# EUV absorption of a metal-oxo film: margin comments on the scattering-factor formula

The absorption coefficient of a film is the rate at which the intensity of a wave decays with depth. Take a film of density $\rho$ whose formula unit has molar mass $M$ and contains $n_i$ atoms of element $i$. To first order in the atomic response, its absorption coefficient $\alpha$ and the metal's share $w_{\mathrm{met}}$ of the absorbed photons are

$$\alpha=2r_e\lambda\,\frac{\rho N_A}{M}\sum_i n_i f_{2,i},\qquad w_{\mathrm{met}}=\frac{n_{\mathrm{met}}f_{2,\mathrm{met}}}{\sum_i n_i f_{2,i}}.\tag{1}$$

Here $\lambda$ is the vacuum wavelength, $r_e$ the classical electron radius, $N_A$ the Avogadro constant and $f_{2,i}$ the absorptive part of the atomic scattering factor of element $i$. Each comment below supplies one step on the way to (1) or one consequence of it.

### 1. Beside "consider a uniform film": what is assumed

Units are SI, and the electron has charge $-e$ and mass $m_e$. A real oscillating quantity is written $\mathrm{Re}(a\,e^{-i\omega t})$, with $\omega=2\pi c/\lambda$ and vacuum wavenumber $k=2\pi/\lambda$. The product of two such quantities, with amplitudes $a$ and $b$, consists of a constant and of terms at frequency $2\omega$. The latter average to zero over a period, which leaves the mean value $\tfrac12\mathrm{Re}(a^*b)$.

The premises are these.

1. **Linear response.** Induced dipoles are proportional to the field, and the composition and density stay fixed while the light passes.
2. **Independent atoms.** Each atom is an isotropic point dipole whose response depends on the element and the wavelength, and not on its bonds.
3. **Uniform medium.** The film is non-magnetic, and each element is spread evenly on the scale over which the field varies.
4. **Common driving field.** Each atom is driven by the macroscopic electric field at its position.
5. **Work is absorption.** The work that the field does on an atom counts as absorbed by that atom, in photons of energy $\hbar\omega$.
6. **Weak response.** The susceptibility $\chi$ of the film satisfies $|\chi|\ll1$.
7. **One wave.** A plane wave travels along the film normal $z$, and no wave returns from the substrate.

### 2. Beside "the scattering factor is measured in electrons": where $r_e$ enters

The unit of response is a free electron. Its equation of motion in a field of amplitude $E$ reads $-m_e\omega^2x=-eE$, so its displacement is $x=eE/(m_e\omega^2)$ and its dipole moment is

$$p_{\mathrm{free}}=-ex=-\frac{e^2}{m_e\omega^2}E.$$

The scattering factor $f$ of an atom is defined as the ratio of the atom's dipole moment to this one, in the same field. We write $f=f_1-if_2$ with real $f_1$ and $f_2$. The classical electron radius is defined by

$$r_e=\frac{e^2}{4\pi\varepsilon_0m_ec^2}.$$

Substituting $e^2/m_e=4\pi\varepsilon_0c^2r_e$ and $\omega^2=4\pi^2c^2/\lambda^2$ gives $e^2/(m_e\omega^2)=\varepsilon_0r_e\lambda^2/\pi$. The atomic dipole is therefore

$$p=-\frac{\varepsilon_0r_e\lambda^2}{\pi}\,(f_1-if_2)\,E.\tag{2}$$

The name of $f$ follows from the dipole radiation law. At a distance $r\gg\lambda$ and an angle $\theta$ from the dipole axis, a dipole in vacuum radiates the field $k^2p\sin\theta\,e^{ikr}/(4\pi\varepsilon_0r)$. With (2) this becomes

$$E_{\mathrm{sc}}=-r_ef\,E\,\sin\theta\,\frac{e^{ikr}}{r}.\tag{3}$$

The atom thus scatters $f$ times the amplitude of a free electron. By premise 2, $f$ does not depend on direction, so it equals the forward scattering factor.

### 3. Beside "the imaginary part describes absorption": the sign and the cross section

The instantaneous power delivered to a dipole is the field times the rate of change of the dipole moment. That rate has amplitude $-i\omega p$, so the mean power is

$$P=\tfrac12\mathrm{Re}\left[E^*(-i\omega p)\right]=\frac{\omega}{2}\,\mathrm{Im}(E^*p).$$

In (2) the term with $f_1$ makes a real contribution to $E^*p$ and does no mean work. The term with $f_2$ gives $\mathrm{Im}(E^*p)=\varepsilon_0r_e\lambda^2f_2|E|^2/\pi$. Since $\omega/2=\pi c/\lambda$,

$$P=\varepsilon_0c\,r_e\lambda f_2\,|E|^2.\tag{4}$$

An atom that takes energy from the field has $f_2>0$, which is the reason for the minus sign in $f=f_1-if_2$. Under the opposite time convention, $e^{+i\omega t}$, every amplitude is conjugated and $f=f_1+if_2$ holds with the same $f_2$.

A plane wave in vacuum has intensity $\tfrac12\varepsilon_0c|E|^2$. Dividing (4) by it gives the cross section of an atom of element $i$:

$$\sigma_i=2r_e\lambda f_{2,i}.\tag{5}$$

### 4. Beside "in electrons" again: $f_2$ is not an electron count

Take one electron bound with resonance frequency $\omega_0$ and subject to a friction force $-m_e\gamma\dot x$. Its amplitude obeys $m_e(\omega_0^2-\omega^2-i\gamma\omega)x=-eE$. Dividing its dipole moment $-ex$ by $p_{\mathrm{free}}$ gives

$$f=\frac{\omega^2}{\omega^2-\omega_0^2+i\gamma\omega},\qquad f_2=\frac{\gamma\omega^3}{(\omega^2-\omega_0^2)^2+\gamma^2\omega^2}.$$

Inserting this $f_2$ in (4) reproduces the mean power lost to friction, $\tfrac12m_e\gamma\omega^2|x|^2$, which confirms the sign and the factor in (4).

At resonance $f_2=\omega_0/\gamma$, and this exceeds one when $\gamma<\omega_0$, although a single electron is present. The number of electrons therefore does not fix $f_2$. Far above both $\omega_0$ and $\gamma$, the same expression tends to $\gamma/\omega$, and (5) then varies as $\lambda^2$. The explicit factor $\lambda$ in (1) is thus not the whole wavelength dependence: each $f_{2,i}$ has to be taken at the wavelength of the exposure.

### 5. Beside "$\rho N_A/M$": what is being counted

Let $M_i$ be the molar mass of element $i$, so that $M=\sum_in_iM_i$. One formula unit has mass $M/N_A$. The number densities of formula units and of atoms of element $i$ are then

$$N=\frac{\rho N_A}{M},\qquad N_i=n_iN.\tag{6}$$

For the sums over one formula unit we write

$$F_1=\sum_in_if_{1,i},\qquad F_2=\sum_in_if_{2,i}.$$

Multiplying all $n_i$ by a common factor multiplies $M$, $F_1$ and $F_2$ by that factor and leaves $NF_1$ and $NF_2$ unchanged. A whole cage and a formula reduced to one metal atom therefore give the same result. Because $\rho$ is the mass of everything in a unit volume, the formula unit must contain everything in the film in its proper proportion. For a charged cage, the counterions enter both $M$ and the sums.

### 6. Beside "the refractive index is $1-\delta+i\beta$": the square root

By premises 2 to 4, the polarisation is the sum of the dipoles (2) in a unit volume, all driven by the same field. Writing it as $\varepsilon_0\chi E$ gives

$$\chi=-\frac{r_e\lambda^2}{\pi}N(F_1-iF_2)=-2\delta_0+2i\beta_0,\tag{7}$$

where

$$\delta_0=\frac{r_e\lambda^2NF_1}{2\pi},\qquad \beta_0=\frac{r_e\lambda^2NF_2}{2\pi}.$$

For a transverse wave in a uniform non-magnetic medium, Maxwell's equations reduce to

$$\frac{d^2E}{dz^2}+k^2(1+\chi)E=0.$$

The forward solution is $E=E_0e^{ik\tilde nz}$, with $\tilde n^2=1+\chi$. Put $\tilde n=n'+i\beta$ with $n'>0$. The real and imaginary parts of $\tilde n^2=1+\chi$ are

$$n'^2-\beta^2=1-2\delta_0,\qquad n'\beta=\beta_0.\tag{8}$$

The second equation makes $\beta$ positive, so the forward wave decays. Eliminating $\beta$ gives $n'^4-(1-2\delta_0)n'^2-\beta_0^2=0$, a quadratic in $n'^2$ whose positive root is

$$n'^2=\tfrac12\left[1-2\delta_0+\sqrt{(1-2\delta_0)^2+4\beta_0^2}\right].\tag{9}$$

Premise 6 allows an expansion in $\delta_0$ and $\beta_0$. To first order $n'=1-\delta_0$ and $\beta=\beta_0$, so $\tilde n=1-\delta_0+i\beta_0$.

### 7. Beside "$\alpha=4\pi\beta/\lambda$": from the field to the intensity

Faraday's law gives the magnetic amplitude through $dE/dz=i\omega\mu_0H$, so $H=\varepsilon_0c\,\tilde nE$. The intensity is the mean Poynting flux:

$$I(z)=\tfrac12\mathrm{Re}(E^*H)=\tfrac12\varepsilon_0c\,n'|E_0|^2e^{-2k\beta z}.\tag{10}$$

The field decays at the rate $k\beta$. The intensity is quadratic in the field and decays at twice that rate, which we call $\alpha_w=2k\beta=4\pi\beta/\lambda$. The second equation of (8) turns this into

$$\alpha_w=\frac{\alpha}{n'},\qquad \alpha\equiv2k\beta_0=\frac{4\pi}{\lambda}\,\frac{r_e\lambda^2NF_2}{2\pi}=2r_e\lambda NF_2.\tag{11}$$

Since $\alpha$ is already of first order in the response, $n'$ may be replaced by one at that order. Inserting $N$ from (6) then gives the first formula of (1). By (5), the same result reads $\alpha=\sum_iN_i\sigma_i=N\sigma_u$, where $\sigma_u=2r_e\lambda F_2$ is the cross section of one formula unit.

Expanding $1/n'$ gives the leading term that was dropped:

$$\alpha_w=\alpha\,(1+\delta_0+\dots).$$

The factors $f_1$ are thus absent from (1) and first appear in a relative correction $\delta_0$.

### 8. Beside "each atom sees the macroscopic field": the weight of premise 4

Replace premise 4, for this comment, by the Lorentz field, which is the macroscopic field plus the polarisation divided by $3\varepsilon_0$. The new susceptibility $\chi_L$ then satisfies $\chi_L=\chi(1+\chi_L/3)$, with $\chi$ still given by (7). Solving, and multiplying numerator and denominator by $1-\chi^*/3$, gives

$$\chi_L=\frac{\chi}{1-\chi/3},\qquad \mathrm{Im}\,\chi_L=\frac{\mathrm{Im}\,\chi}{|1-\chi/3|^2}.$$

The steps from (8) to (11) apply to $\chi_L$ as they did to $\chi$. With $n_L'=\mathrm{Re}\sqrt{1+\chi_L}$, the decay rate is

$$\alpha_L=\frac{\alpha}{n_L'\,|1-\chi/3|^2}.\tag{12}$$

To first order $n_L'=1-\delta_0$ and $|1-\chi/3|^2=1+4\delta_0/3$, so $\alpha_L=\alpha(1-\delta_0/3+\dots)$. Both choices of driving field lead to (1) at first order. Their leading corrections have opposite signs, so the correction $\delta_0$ of comment 7 belongs to premise 4 in a way that (1) does not.

### 9. Beside "the metal absorbs its share": why the terms of a sum can be read as shares

Formula (11) gives the total loss from the wave. To assign that loss to the elements, return to the work done on each atom. By (4) and (5), element $i$ absorbs the power per unit volume

$$q_i(z)=N_i\sigma_i\cdot\tfrac12\varepsilon_0c\,|E(z)|^2.\tag{13}$$

Summing over the elements and using (10) and (11) gives

$$\sum_iq_i=\alpha\cdot\tfrac12\varepsilon_0c\,|E|^2=\frac{\alpha}{n'}\,I=-\frac{dI}{dz}.$$

The powers absorbed by the atoms therefore add up to the power lost by the wave, with no expansion in $\chi$.

By premise 5, element $i$ absorbs $q_i/\hbar\omega$ photons per unit volume and time. The photon energy and the field are common to all elements, so they cancel in the ratio:

$$w_i=\frac{q_i}{\sum_jq_j}=\frac{n_if_{2,i}}{F_2},\qquad \sum_iw_i=1.\tag{14}$$

Taking $i$ to be the metal gives the second formula of (1). The share contains neither the density nor the depth, so it also holds for the photons absorbed in the whole film. The cancellation of $|E(z)|^2$ works for any field profile, and (14) remains valid if a reflected wave is added to the one of premise 7. The premises end at the absorption event: $w_i$ assigns photons to atoms and does not determine which bonds react afterwards.

### 10. Beside "the metal dominates": share, atom fraction and mass fraction

The atom fraction of element $i$ is $x_i=n_i/n_{\mathrm{tot}}$, with $n_{\mathrm{tot}}=\sum_jn_j$, and its mass fraction is $y_i=n_iM_i/M$. Dividing (14) by each gives

$$\frac{w_i}{x_i}=\frac{f_{2,i}}{F_2/n_{\mathrm{tot}}},\qquad \frac{w_i}{y_i}=\frac{f_{2,i}/M_i}{F_2/M}.$$

An element's share exceeds its atom fraction when its $f_2$ lies above the mean per atom. It exceeds its mass fraction when its $f_2$ per unit mass lies above that of the formula unit.

The shares also measure how an error in one input reaches the result. If $f_{2,j}$ is multiplied by $1+\epsilon$, then $F_2$ gains $\epsilon\,n_jf_{2,j}=\epsilon\,w_jF_2$, and

$$\frac{\Delta\alpha}{\alpha}=w_j\,\epsilon.\tag{15}$$

A relative change of $\rho$ passes into $\alpha$ in full and leaves every share unchanged.

### 11. Beside "scattering is left out": a bound on the re-radiated power

A driven dipole radiates, and premise 5 does not subtract this power from the work done. Its size can be bounded for an isolated formula unit whose atoms are all driven by the incident plane wave.

The far fields (3) of the atoms add with phase factors of modulus one. By the triangle inequality, the total amplitude in any direction is at most that of a single scatterer with factor $G=\sum_in_i|f_i|$. Integrating its square over a sphere gives

$$\sigma_{\mathrm{sc}}\le r_e^2G^2\int_0^\pi2\pi\sin^3\theta\,d\theta=\frac{8\pi}{3}r_e^2G^2.$$

Dividing by $\sigma_u=2r_e\lambda F_2$ gives

$$\frac{\sigma_{\mathrm{sc}}}{\sigma_u}\le\eta\equiv\frac{4\pi}{3}\,\frac{r_e}{\lambda}\,\frac{G^2}{F_2}.\tag{16}$$

The bound holds for any arrangement of the atoms within the unit.

### 12. Beside "the absorbed dose": thickness, photons and ligands

Let $D$ be the energy per unit area that has entered the film, so that the photon fluence just inside the surface is $\Phi=D/\hbar\omega$. With $\alpha$ as the decay rate, the number of photons absorbed per unit volume at depth $z$ is $\alpha\Phi e^{-\alpha z}$. Integration over a thickness $d$ gives $\Phi A$ per unit area, with the absorbed fraction

$$A=\int_0^d\alpha e^{-\alpha z}\,dz=1-e^{-\alpha d}.\tag{17}$$

Dividing the number per unit volume by $N$ gives the mean number of photons absorbed per formula unit at depth $z$. This number and its average over the thickness are

$$\nu(z)=\sigma_u\Phi\,e^{-\alpha z},\qquad \bar\nu=\frac{\Phi A}{Nd}.\tag{18}$$

The exponent in (17) is $\alpha d=2r_e\lambda\,(Nd)\,F_2$, and $Nd$ is the number of formula units per unit area. Compacting a film without loss of material therefore raises $\alpha$ and leaves $A$ unchanged.

Now compare the film with a second one that has the same number of cages per unit area but lacks a fraction $\xi$ of the organic ligands, with nothing added in their place. Let $w_{\mathrm{lig}}$ be the summed share of the ligand atoms in the first film. By premise 2 the remaining atoms keep their scattering factors, so $F_2$ falls by $\xi w_{\mathrm{lig}}F_2$. Whatever the thickness of the second film,

$$\frac{(\alpha d)_{\mathrm{second}}}{(\alpha d)_{\mathrm{first}}}=1-\xi w_{\mathrm{lig}},\qquad w_{\mathrm{met,second}}=\frac{w_{\mathrm{met}}}{1-\xi w_{\mathrm{lig}}}.\tag{19}$$

### 13. Numerical illustration: a model butyltin dodecamer film

Take a model film with the composition of the butyltin dodecamer cage and its two hydroxide counterions,

$$[(\mathrm{C_4H_9Sn})_{12}\mathrm{O}_{14}(\mathrm{OH})_6](\mathrm{OH})_2.$$

The wavelength is 13.5 nm, the thickness is 30 nm and the dose entering the film is 20 mJ/cm². The density is an assumed 1.8 g/cm³, and the scattering factors in the table are assumed round values. All optical results below belong to this model and are not data for the real material.

The butyl groups supply $12\times4$ carbon atoms. Hydrogen counts $12\times9+6+2$ and oxygen $14+6+2$, the last term in each case coming from the counterions.

| Element | $n_i$ | Mass (amu, given) | $f_1$ (assumed) | $f_2$ (assumed) | $n_if_{2,i}$ | Share $w_i$ (%) |
|---|---|---|---|---|---|---|
| Sn | 12 | 118.71 | 20 | 24 | 288.0 | 72.7 |
| O | 22 | 15.999 | 6 | 3 | 66.0 | 16.7 |
| C | 48 | 12.011 | 4 | 0.8 | 38.4 | 9.7 |
| H | 116 | 1.008 | 1 | 0.03 | 3.5 | 0.9 |

**The coefficient.** The molar mass is 2470 g/mol, and (6) gives 0.439 formula units per nm³. The sum $F_2$ is 395.9. With $r_e$ = 2.82 × 10⁻¹⁵ m, one formula unit has the cross section $\sigma_u$ = 0.0301 nm². Formula (1) then gives

$\alpha$ = **13.2 µm⁻¹**, with an attenuation length $1/\alpha$ of 75.6 nm.

**The dropped terms.** The optical constants are $\delta_0$ = 0.0244 and $\beta_0$ = 0.0142, and the quantity that premise 6 takes as small is $|\chi|$ = 0.056. The rate $\alpha_w$ from (9) and (11) lies 2.5 % above $\alpha$. The rate $\alpha_L$ from (12) lies 0.77 % below it. By (16), an isolated formula unit re-radiates at most 0.15 % of the power counted as absorbed.

How well does (1) hold if the film is denser or lighter than the assumed 1.8 g/cm³? The plot shows the relative deviations of $\alpha_w$ and $\alpha_L$ from $\alpha$ against the density, with the composition, the scattering factors and $\lambda$ = 13.5 nm held fixed. Both grow almost in proportion to $\rho$ and stay close to their leading terms $\delta_0$ and $-\delta_0/3$, so (1) lies between the results for the two driving fields over the whole range shown.

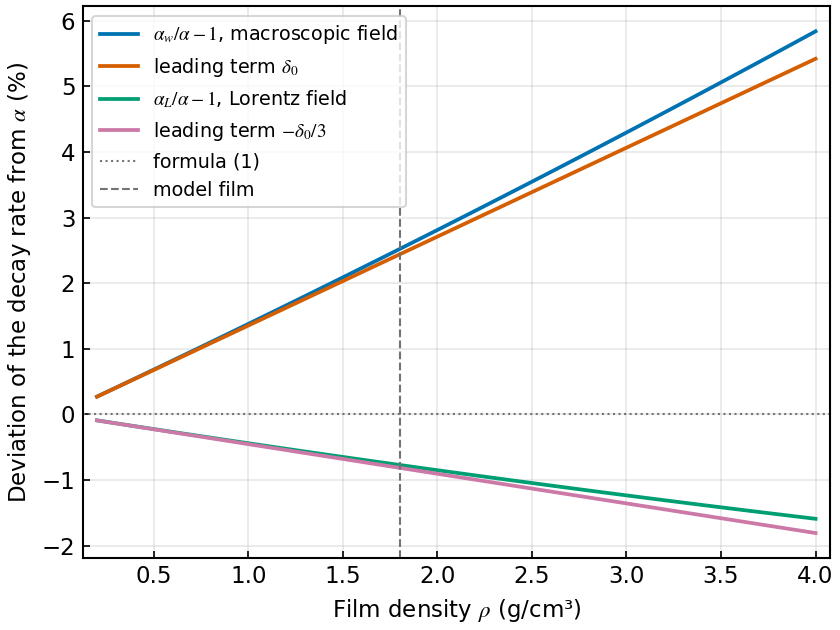

**The tin share.** Tin makes up 6.06 % of the atoms and 57.7 % of the mass, and it takes a share larger than either, **72.7 %** of the absorbed photons. By (15), raising the assumed $f_2$ of tin by 10 % would raise $\alpha$ by 7.3 %.

**The photon count.** The photon energy is 91.8 eV, so the dose corresponds to 13.6 photons per nm². By (17) the film absorbs 32.7 % of them. By (18) a formula unit absorbs on average 0.409 photons at the top of the film and 0.275 at the bottom. The mean over the thickness is 0.338, of which 0.246 are absorbed by tin.

**The ligands.** The twelve butyl groups together take 10.5 % of the absorbed photons, less than the oxygen atoms do. By (19), removing all of them at a fixed number of cages per unit area would lower $\alpha d$ from 0.397 to 0.355 and raise the tin share to 81.3 %.